\section{Gate barrier height from the threshold voltage of a polar heterostructure}

The threshold voltage of a Schottky gate on a polar heterostructure is fixed by three energies: the barrier height at the gate, the conduction-band offset at the channel, and the fall of the band edge that the polarisation charge produces across the barrier layer. When the last two are known, the threshold voltage gives the first. The first calculation of the barrier height in this section is \emph{wrong}: it puts the electron density at zero bias in place of the polarisation charge. We follow it to its answer, find the symptom that exposes it, locate the faulty line, and then derive the correct relation and the size of the error.

\subsection{Structure, conventions and readings}

A Ni gate lies on an undoped InAlN barrier layer of thickness $t$, lattice matched to the relaxed GaN beneath it. The structure is laterally uniform. The coordinate $z$ runs along the polar axis from the gate, at $z=0$, through the interface, at $z=t$, into the GaN. Fields are counted positive along $+z$, and $q>0$ is the elementary charge. The absolute static permittivities along $z$ are $\varepsilon$ in the barrier layer and $\varepsilon_s$ in the GaN.

The built-in polarisation is uniform within each layer, and its step at the interface leaves a fixed sheet charge
\begin{equation}
\sigma_{\mathrm{pol}}=P_z^{\mathrm{InAlN}}-P_z^{\mathrm{GaN}},
\label{eq:sigma}
\end{equation}
which we take to be positive. Since neither layer is strained, there is no piezoelectric part, and $\sigma_{\mathrm{pol}}$ is the difference of the spontaneous polarisations. On the GaN side of the interface lies a two-dimensional electron gas with $n_s$ electrons per unit area. We assume that there are no charged traps in the barrier layer or at the interface, that the GaN buffer carries no charge, and that the field vanishes deep in the buffer. The field $F$ in the barrier layer is then independent of $z$.

Three energies describe the band diagram. The barrier height $\phi_B$ is the conduction-band edge of the InAlN at the gate minus the Fermi level of the metal; it is taken to be independent of bias and of $t$, and it is the parameter through which the gate metal enters. The offset $\Delta E_c>0$ is the downward step of the band edge from InAlN to GaN. The Fermi-level offset $\Delta_F$ is the Fermi level of the channel minus the band edge of the GaN at the interface.

Put the zero of energy at the Fermi level of the channel. A gate voltage $V$ places the Fermi level of the metal at $-qV$, so the band edge starts from $\phi_B-qV$ at $z=0$. It has the slope $dE_c/dz=qF$ in the barrier layer, steps down by $\Delta E_c$ at $z=t$, and arrives at $-\Delta_F$. Hence
\begin{equation}
\phi_B-qV+qFt-\Delta E_c=-\Delta_F .
\label{eq:loop}
\end{equation}
The threshold voltage $V_{\mathrm{th}}$ is the gate voltage at which $n_s$ falls to zero, and we assume that $\Delta_F$ vanishes there. A subscript $0$ marks values at $V=0$.

For the numbers we take $t=8\,\mathrm{nm}$ and a made-up reading $V_{\mathrm{th}}=-3.0\,\mathrm{V}$. The assumed parameters of the model are $\varepsilon=10\,\varepsilon_0$, with $\varepsilon_0$ the vacuum permittivity, $\Delta E_c=1.0\,\mathrm{eV}$, $\sigma_{\mathrm{pol}}/q=2.5 \times 10^{13}\,\mathrm{cm^{-2}}$, and an effective mass $m=0.2\,m_e$ in the channel, with $m_e$ the free-electron mass. For GaN we use $\varepsilon_s=10.4\,\varepsilon_0$, the compiled static value parallel to the $c$ axis (Ioffe Institute). All the results belong to this model of a Ni/InAlN/GaN gate and are not measured properties of the contact.

\subsection{The Fermi-level offset of the filled channel}

A zero-bias density consistent with the threshold reading requires the function $\Delta_F(n_s)$. We model the channel as one spin-degenerate parabolic subband, filled as at zero temperature and treated in the Hartree approximation, with a hard wall at the interface. With $x=z-t$, the normalised Fang--Howard trial function is
\begin{equation}
\psi(x)=\sqrt{\frac{b^3}{2}}\;x\,e^{-bx/2},\qquad x\ge 0,
\end{equation}
and its kinetic energy is $\hbar^2b^2/8m$. The potential energy $U$ of an electron, measured from the band edge at the interface, obeys Poisson's equation $U''=-q^2n_s\psi^2/\varepsilon_s$ with $U(0)=0$ and $U'(\infty)=0$. The solution is
\begin{equation}
U(x)=\frac{q^2n_s}{\varepsilon_s b}\left[3-e^{-bx}\left(3+2bx+\tfrac12 b^2x^2\right)\right],
\end{equation}
and its mean over $\psi^2$ is $33q^2n_s/(16\varepsilon_s b)$. The energy of the gas per unit area contains half of this mean for each electron, so that each pair is counted once, together with the kinetic energies across and along the interface:
\begin{equation}
W=\frac{\hbar^2b^2}{8m}\,n_s+\frac{33q^2n_s^2}{32\varepsilon_s b}+\frac{\pi\hbar^2n_s^2}{2m}.
\end{equation}
Minimising $W$ with respect to $b$ and then forming $\Delta_F=dW/dn_s$ gives
\begin{equation}
\Delta_F(n_s)=\frac{5\hbar^2b^2}{8m}+\frac{\pi\hbar^2n_s}{m},
\qquad
b=\left(\frac{33mq^2n_s}{8\varepsilon_s\hbar^2}\right)^{1/3}.
\label{eq:offset}
\end{equation}
The first term grows as $n_s^{2/3}$ and the second as $n_s$. Thus $\Delta_F$ increases with $n_s$ and vanishes at $n_s=0$, as the premise at threshold requires.

Combined with the charge-control relation, Eq.~\eqref{eq:control} below, this function assigns to our device the zero-bias density $n_{s0}=1.60 \times 10^{13}\,\mathrm{cm^{-2}}$, at which $\Delta_{F0}=0.69\,\mathrm{eV}$. We treat this density as a second reading taken on the same device.

\subsection{The wrong attempt}

The following argument is wrong. It sets out to find $\phi_B$ from the two readings $V_{\mathrm{th}}$ and $n_{s0}$ and the known $t$, $\varepsilon$ and $\Delta E_c$, without using the value of the polarisation charge.

\emph{Step 1.} At threshold the channel is empty, and the GaN is free of field. Gauss's law at the interface gives the field in the barrier layer,
\begin{equation}
F_{\mathrm{th}}=-\frac{\sigma_{\mathrm{pol}}}{\varepsilon}.
\label{eq:step1}
\end{equation}

\emph{Step 2.} With $V=V_{\mathrm{th}}$ and $\Delta_F=0$, Eq.~\eqref{eq:loop} becomes
\begin{equation}
\phi_B=qV_{\mathrm{th}}+\Delta E_c-qF_{\mathrm{th}}t .
\label{eq:step2}
\end{equation}

\emph{Step 3.} The argument continues: ``Nothing is doped, so the electrons are in the channel because the polarisation charge attracts them. With no voltage applied the structure is neutral, so the electrons balance that charge.'' It therefore writes
\begin{equation}
\sigma_{\mathrm{pol}}=qn_{s0}\qquad\text{(wrong)}.
\label{eq:step3}
\end{equation}

\emph{Step 4.} Substitution gives an estimate that we denote by $\phi_w$ to keep it apart from the true barrier height:
\begin{equation}
\phi_w=qV_{\mathrm{th}}+\Delta E_c+\frac{q^2n_{s0}t}{\varepsilon}\qquad\text{(wrong as a value of }\phi_B\text{)}.
\label{eq:wrong}
\end{equation}
The last term is $2.31\,\mathrm{eV}$, and the attempt ends with the wrong answer
\begin{equation}
\phi_w=\left(-3.00+1.00+2.31\right)\mathrm{eV}=0.31\,\mathrm{eV}.
\end{equation}

\subsection{The symptom: the answer follows the gate only in part}

The two readings that enter Eq.~\eqref{eq:wrong} are not independent. Compare the structure at a voltage $V>V_{\mathrm{th}}$ with the same structure at threshold. The fixed charges are the same in both states, and the field deep in the buffer is zero in both. Gauss's law applied to the difference of the two states therefore gives $\varepsilon(F-F_{\mathrm{th}})=qn_s$, whatever the value of $\sigma_{\mathrm{pol}}$. Subtracting Eq.~\eqref{eq:loop} at threshold from Eq.~\eqref{eq:loop} at $V$ then yields the charge-control relation
\begin{equation}
\frac{q^2n_st}{\varepsilon}+\Delta_F(n_s)=q\,(V-V_{\mathrm{th}}).
\label{eq:control}
\end{equation}
Its left side increases from zero without bound, so it has one root $n_s$ for each $V>V_{\mathrm{th}}$. The root at $V=0$ is the density quoted above.

At $V=0$, Eq.~\eqref{eq:control} reads $q^2n_{s0}t/\varepsilon=-qV_{\mathrm{th}}-\Delta_{F0}$. When this is put into Eq.~\eqref{eq:wrong}, the threshold voltage cancels:
\begin{equation}
\phi_w=\Delta E_c-\Delta_{F0}.
\label{eq:symptom}
\end{equation}
The right side is the height of the InAlN band edge above the Fermi level at the \emph{channel} side of the barrier layer. The attempt has found the band edge at $z=t$, whereas $\phi_B$ is the band edge at $z=0$. Since $\Delta_{F0}>0$, Eq.~\eqref{eq:wrong} returns less than $\Delta E_c$ for every gate that leaves the channel filled at zero bias, however high its true barrier is. If $\Delta_{F0}$ were dropped from the charge control, it would return $\Delta E_c$ itself for every such gate. Two comparisons bring this defect out in the readings.

\emph{Change the gate.} Let a second gate on the same layers have a barrier higher by $\delta=0.5\,\mathrm{eV}$. The field at threshold is unchanged, so by Eq.~\eqref{eq:step2} the threshold moves by $\delta/q$, to $-2.50\,\mathrm{V}$. A correct extraction must rise by the full $\delta$. But the zero-bias density falls to $1.32 \times 10^{13}\,\mathrm{cm^{-2}}$, and the fall of the last term of Eq.~\eqref{eq:wrong} cancels most of the rise of the first. The estimate $\phi_w$ moves by $0.094\,\mathrm{eV}$.

For a small change, differentiate Eq.~\eqref{eq:control} at $V=0$ with $d(qV_{\mathrm{th}})=d\phi_B$. This gives $dn_{s0}/d\phi_B=-1/(q^2t/\varepsilon+\Delta_F')$, where $\Delta_F'=d\Delta_F/dn_s$ is taken at $n_{s0}$. Equation~\eqref{eq:symptom} then gives
\begin{equation}
\frac{d\phi_w}{d\phi_B}=\frac{\Delta_F'}{q^2t/\varepsilon+\Delta_F'} .
\label{eq:response}
\end{equation}
This ratio lies between $0$ and $1$, and in the model it is $0.18$. For a correct extraction it would be $1$.

\emph{Change the thickness.} Now keep the gate and the interface, and vary $t$. By Eqs.~\eqref{eq:step1} and \eqref{eq:step2} the threshold changes at the rate $-\sigma_{\mathrm{pol}}/\varepsilon$, and Eq.~\eqref{eq:control} supplies the density that belongs to each threshold. The model produces the following readings, to which the last column applies the wrong formula.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (nm) & $V_{\mathrm{th}}$ (V) & $n_{s0}$ ($\mathrm{cm^{-2}}$) & $\phi_w$ (eV), wrong\\
\hline
$4$ & $-1.19$ & $9.85 \times 10^{12}$ & $0.52$\\
$8$ & $-3.00$ & $1.60 \times 10^{13}$ & $0.31$\\
$16$ & $-6.62$ & $2.00 \times 10^{13}$ & $0.18$\\
\hline
\end{tabular}
\end{center}

The three devices have the same barrier height by construction, yet the extracted value falls as the layer thickens. They also have the same polarisation charge, since Eq.~\eqref{eq:sigma} does not contain $t$, yet the density that was supposed to measure it differs by a factor of $2.0$ between the first row and the last.

\subsection{The faulty line}

Steps 1 and 2 follow from the premises, and Step 4 is a substitution. The fault is Eq.~\eqref{eq:step3}. Its appeal to neutrality counts two sheets of charge, whereas there are three. The third lies at $z=0$ and consists of the free charge on the metal together with the fixed polarisation charge on the top face of the barrier layer. Call their sum $Q_g$ per unit area. The field vanishes inside the metal, so $Q_g=\varepsilon F$. It also vanishes deep in the buffer, so the correct statement of neutrality is
\begin{equation}
Q_g+\sigma_{\mathrm{pol}}-qn_s=0 .
\label{eq:neutral}
\end{equation}

Equation~\eqref{eq:step3} thus amounts to $Q_g=0$ at zero bias, which means a flat band edge across the barrier layer. Zero bias is a different condition: it makes the Fermi levels of gate and channel equal. Setting $V=0$ in Eq.~\eqref{eq:loop} gives
\begin{equation}
-qF_0t=\phi_B-\Delta E_c+\Delta_{F0},
\label{eq:drop}
\end{equation}
so the field vanishes if and only if $\phi_B=\Delta E_c-\Delta_{F0}$. This is the value found in Eq.~\eqref{eq:symptom}. By assuming a flat band, Step 3 had fixed the barrier height before the threshold reading was used.

In the model, the electrons balance the fraction $qn_{s0}/\sigma_{\mathrm{pol}}=0.64$ of the polarisation charge at zero bias. The remainder, $9.03 \times 10^{12}$ elementary charges per $\mathrm{cm^2}$, is balanced by negative charge at the gate plane. The density $n_{s0}$ measures the \emph{change} of the field between threshold and zero bias, $F_0-F_{\mathrm{th}}=qn_{s0}/\varepsilon$, while Eq.~\eqref{eq:step2} needs the whole field at threshold.

\subsection{The mended derivation}

Keep $\sigma_{\mathrm{pol}}$ and $n_s$ as separate quantities, the first fixed and the second controlled by the gate. Let $F_s$ be the field in the GaN at the interface. Gauss's law for a slab that reaches from just below the interface to the field-free buffer, and for a thin slab around the interface, gives
\begin{equation}
\varepsilon_sF_s=qn_s,\qquad \varepsilon_sF_s-\varepsilon F=\sigma_{\mathrm{pol}} .
\end{equation}
Eliminating $F_s$ removes the permittivity of the GaN and leaves
\begin{equation}
F=-\frac{\sigma_{\mathrm{pol}}-qn_s}{\varepsilon},
\label{eq:field}
\end{equation}
in agreement with Eq.~\eqref{eq:neutral}. With this field, Eq.~\eqref{eq:loop} becomes
\begin{equation}
\phi_B=qV+\Delta E_c-\Delta_F+\frac{qt}{\varepsilon}\left(\sigma_{\mathrm{pol}}-qn_s\right),
\label{eq:general}
\end{equation}
valid at threshold and above it. Here $V$, $n_s$ and $\Delta_F$ refer to one and the same state. At threshold $n_s=0$ and $\Delta_F=0$, and we obtain the result
\begin{equation}
\boxed{\;\frac{\phi_B}{q}=V_{\mathrm{th}}+\frac{\Delta E_c}{q}+\frac{\sigma_{\mathrm{pol}}\,t}{\varepsilon}\;}
\label{eq:result}
\end{equation}
with $\phi_B$ and $\Delta E_c$ as energies and $\varepsilon$ the absolute permittivity of the barrier layer.

The premises are a uniform barrier layer free of charge, a fixed interface charge, a barrier height independent of bias, no buffer charge, and no Fermi-level offset at threshold. The form of $\Delta_F(n_s)$ above threshold has not been used. If the buffer instead holds a net charge $Q_b$ per unit area at threshold, the first of the two Gauss relations becomes $\varepsilon_sF_s=-Q_b$ there. If in addition the offset at threshold is $\Delta_{F,\mathrm{th}}$, the same steps add $qtQ_b/\varepsilon-\Delta_{F,\mathrm{th}}$ to the value of $\phi_B$ given by Eq.~\eqref{eq:result}. The result therefore holds to the extent that these two energies are small compared with the accuracy sought.

For the layer of thickness $8\,\mathrm{nm}$, the polarisation term is $\sigma_{\mathrm{pol}}t/\varepsilon=3.62\,\mathrm{V}$, and
\begin{equation}
\phi_B=\left(-3.00+1.00+3.62\right)\mathrm{eV}=1.62\,\mathrm{eV}.
\end{equation}
The same formula gives this value for each row of the table, and it gives $2.12\,\mathrm{eV}$ for the second gate, higher by the full $\delta$. Both symptoms have disappeared.

Equation~\eqref{eq:general} also shows why the aim of the wrong attempt could not be met. It contains $\phi_B$ and $\sigma_{\mathrm{pol}}$ through the single combination $\phi_B-qt\sigma_{\mathrm{pol}}/\varepsilon$. For any energy $\eta$, the replacement
\begin{equation}
\phi_B\to\phi_B+\eta,\qquad \sigma_{\mathrm{pol}}\to\sigma_{\mathrm{pol}}+\frac{\varepsilon\eta}{qt}
\label{eq:shift}
\end{equation}
leaves the entire curve $n_s(V)$ unchanged. No set of density readings at one thickness can separate the two unknowns. In particular, the wrong pair $(\phi_w,\,qn_{s0})$ is one member of this family and reproduces both $V_{\mathrm{th}}$ and $n_{s0}$. Substituting it back into the equations of the same device would not reveal the slip.

A second thickness separates the unknowns, because the replacement \eqref{eq:shift} depends on $t$. By Eq.~\eqref{eq:result}, $V_{\mathrm{th}}$ is linear in $t$, with slope $-\sigma_{\mathrm{pol}}/\varepsilon$ and intercept $(\phi_B-\Delta E_c)/q$. Two devices with thicknesses $t_1$, $t_2$ and thresholds $V_1$, $V_2$, having the same gate and the same interface charge, give
\begin{equation}
\sigma_{\mathrm{pol}}=-\varepsilon\,\frac{V_2-V_1}{t_2-t_1},
\qquad
\phi_B=\Delta E_c+q\,\frac{t_2V_1-t_1V_2}{t_2-t_1}.
\label{eq:series}
\end{equation}
The second expression needs neither $\sigma_{\mathrm{pol}}$ nor $\varepsilon$. Applied to the first and last rows of the table, it returns $1.62\,\mathrm{eV}$.

\subsection{The size of the error}

Subtract Eq.~\eqref{eq:wrong} from $q$ times Eq.~\eqref{eq:result}, and use Eqs.~\eqref{eq:field} and \eqref{eq:drop}:
\begin{equation}
\phi_B-\phi_w=\frac{qt}{\varepsilon}\left(\sigma_{\mathrm{pol}}-qn_{s0}\right)=-qF_0t=\phi_B-\Delta E_c+\Delta_{F0}.
\label{eq:error}
\end{equation}
The error is the whole fall of the band edge across the barrier layer at zero bias. The slip underestimates the barrier whenever $\phi_B>\Delta E_c-\Delta_{F0}$.

In our setting the field that the slip discards has the magnitude $|F_0|=0.163\,\mathrm{V/nm}$, and the error is $1.31\,\mathrm{eV}$. Of this, $0.62\,\mathrm{eV}$ is the difference $\phi_B-\Delta E_c$, and $0.69\,\mathrm{eV}$ is the Fermi-level offset of the filled channel. The wrong answer, $0.31\,\mathrm{eV}$ in place of $1.62\,\mathrm{eV}$, is too low by $81\,\%$.

This relative error exceeds the relative error in the charge, which is $36\,\%$, because Eq.~\eqref{eq:result} obtains $\phi_B$ as a difference between the polarisation term and the magnitude of $qV_{\mathrm{th}}+\Delta E_c$. From Eq.~\eqref{eq:error},
\begin{equation}
\frac{\phi_B-\phi_w}{\phi_B}=\frac{q\sigma_{\mathrm{pol}}t}{\varepsilon\phi_B}\left(1-\frac{qn_{s0}}{\sigma_{\mathrm{pol}}}\right),
\end{equation}
and the prefactor is $2.24$. The same factor multiplies any other relative error in $\sigma_{\mathrm{pol}}$: a change of $1\,\%$ in that charge moves the extracted barrier by $36\,\mathrm{meV}$. If the wrong barrier is carried into a thermionic leakage current proportional to $\exp(-\phi_B/k_BT)$, with $k_B$ Boltzmann's constant and the prefactor held fixed, that current is overestimated by $\exp[(\phi_B-\phi_w)/k_BT]$. At $T=300\,\mathrm{K}$ this is $22$ orders of magnitude.

A thicker barrier layer does not cure the slip. For $\phi_B>\Delta E_c$ the last member of Eq.~\eqref{eq:error} is positive, so $qn_{s0}<\sigma_{\mathrm{pol}}$ and $\Delta_{F0}<\Delta_F(\sigma_{\mathrm{pol}}/q)$. The error is therefore bounded, and the charge deficit $\sigma_{\mathrm{pol}}-qn_{s0}$ tends to zero as $1/t$. In this sense Eq.~\eqref{eq:step3} improves with thickness. The deficit, however, enters the barrier height multiplied by $t$. Raising $t$ at fixed density raises the second member of Eq.~\eqref{eq:error}, so $n_{s0}$ must increase to restore the equality; $\Delta_{F0}$ and the error increase with it. In the limit,
\begin{equation}
\lim_{t\to\infty}\left(\phi_B-\phi_w\right)=\phi_B-\Delta E_c+\Delta_F\!\left(\sigma_{\mathrm{pol}}/q\right),
\end{equation}
which is $1.59\,\mathrm{eV}$ in the model. Between $t=4\,\mathrm{nm}$ and $t=16\,\mathrm{nm}$ the ratio $qn_{s0}/\sigma_{\mathrm{pol}}$ rises from $0.39$ to $0.80$, while the error in the barrier height grows from $1.10\,\mathrm{eV}$ to $1.44\,\mathrm{eV}$.

Is there any thickness at which the wrong formula comes close to the true barrier height? The figure shows the correct and the wrong extraction against $t$ for both gates, with $\sigma_{\mathrm{pol}}$, $\Delta E_c$ and the other parameters of the model held fixed and the readings $V_{\mathrm{th}}$ and $n_{s0}$ recomputed at each thickness. Equation~\eqref{eq:result} returns $1.62\,\mathrm{eV}$ and $2.12\,\mathrm{eV}$ throughout, whereas both curves of $\phi_w$ stay below $\Delta E_c$ and fall towards the common limit $\Delta E_c-\Delta_F(\sigma_{\mathrm{pol}}/q)=0.03\,\mathrm{eV}$, which does not depend on the gate at all.

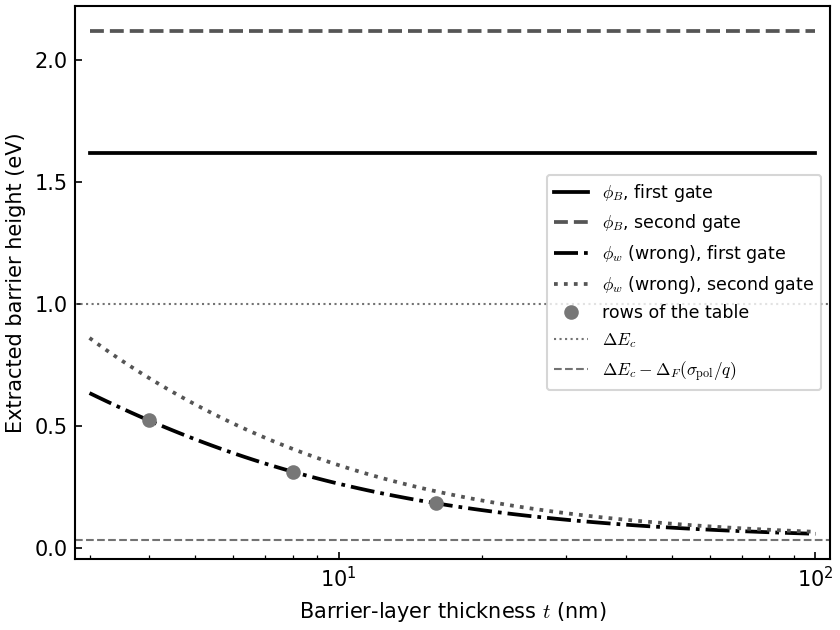

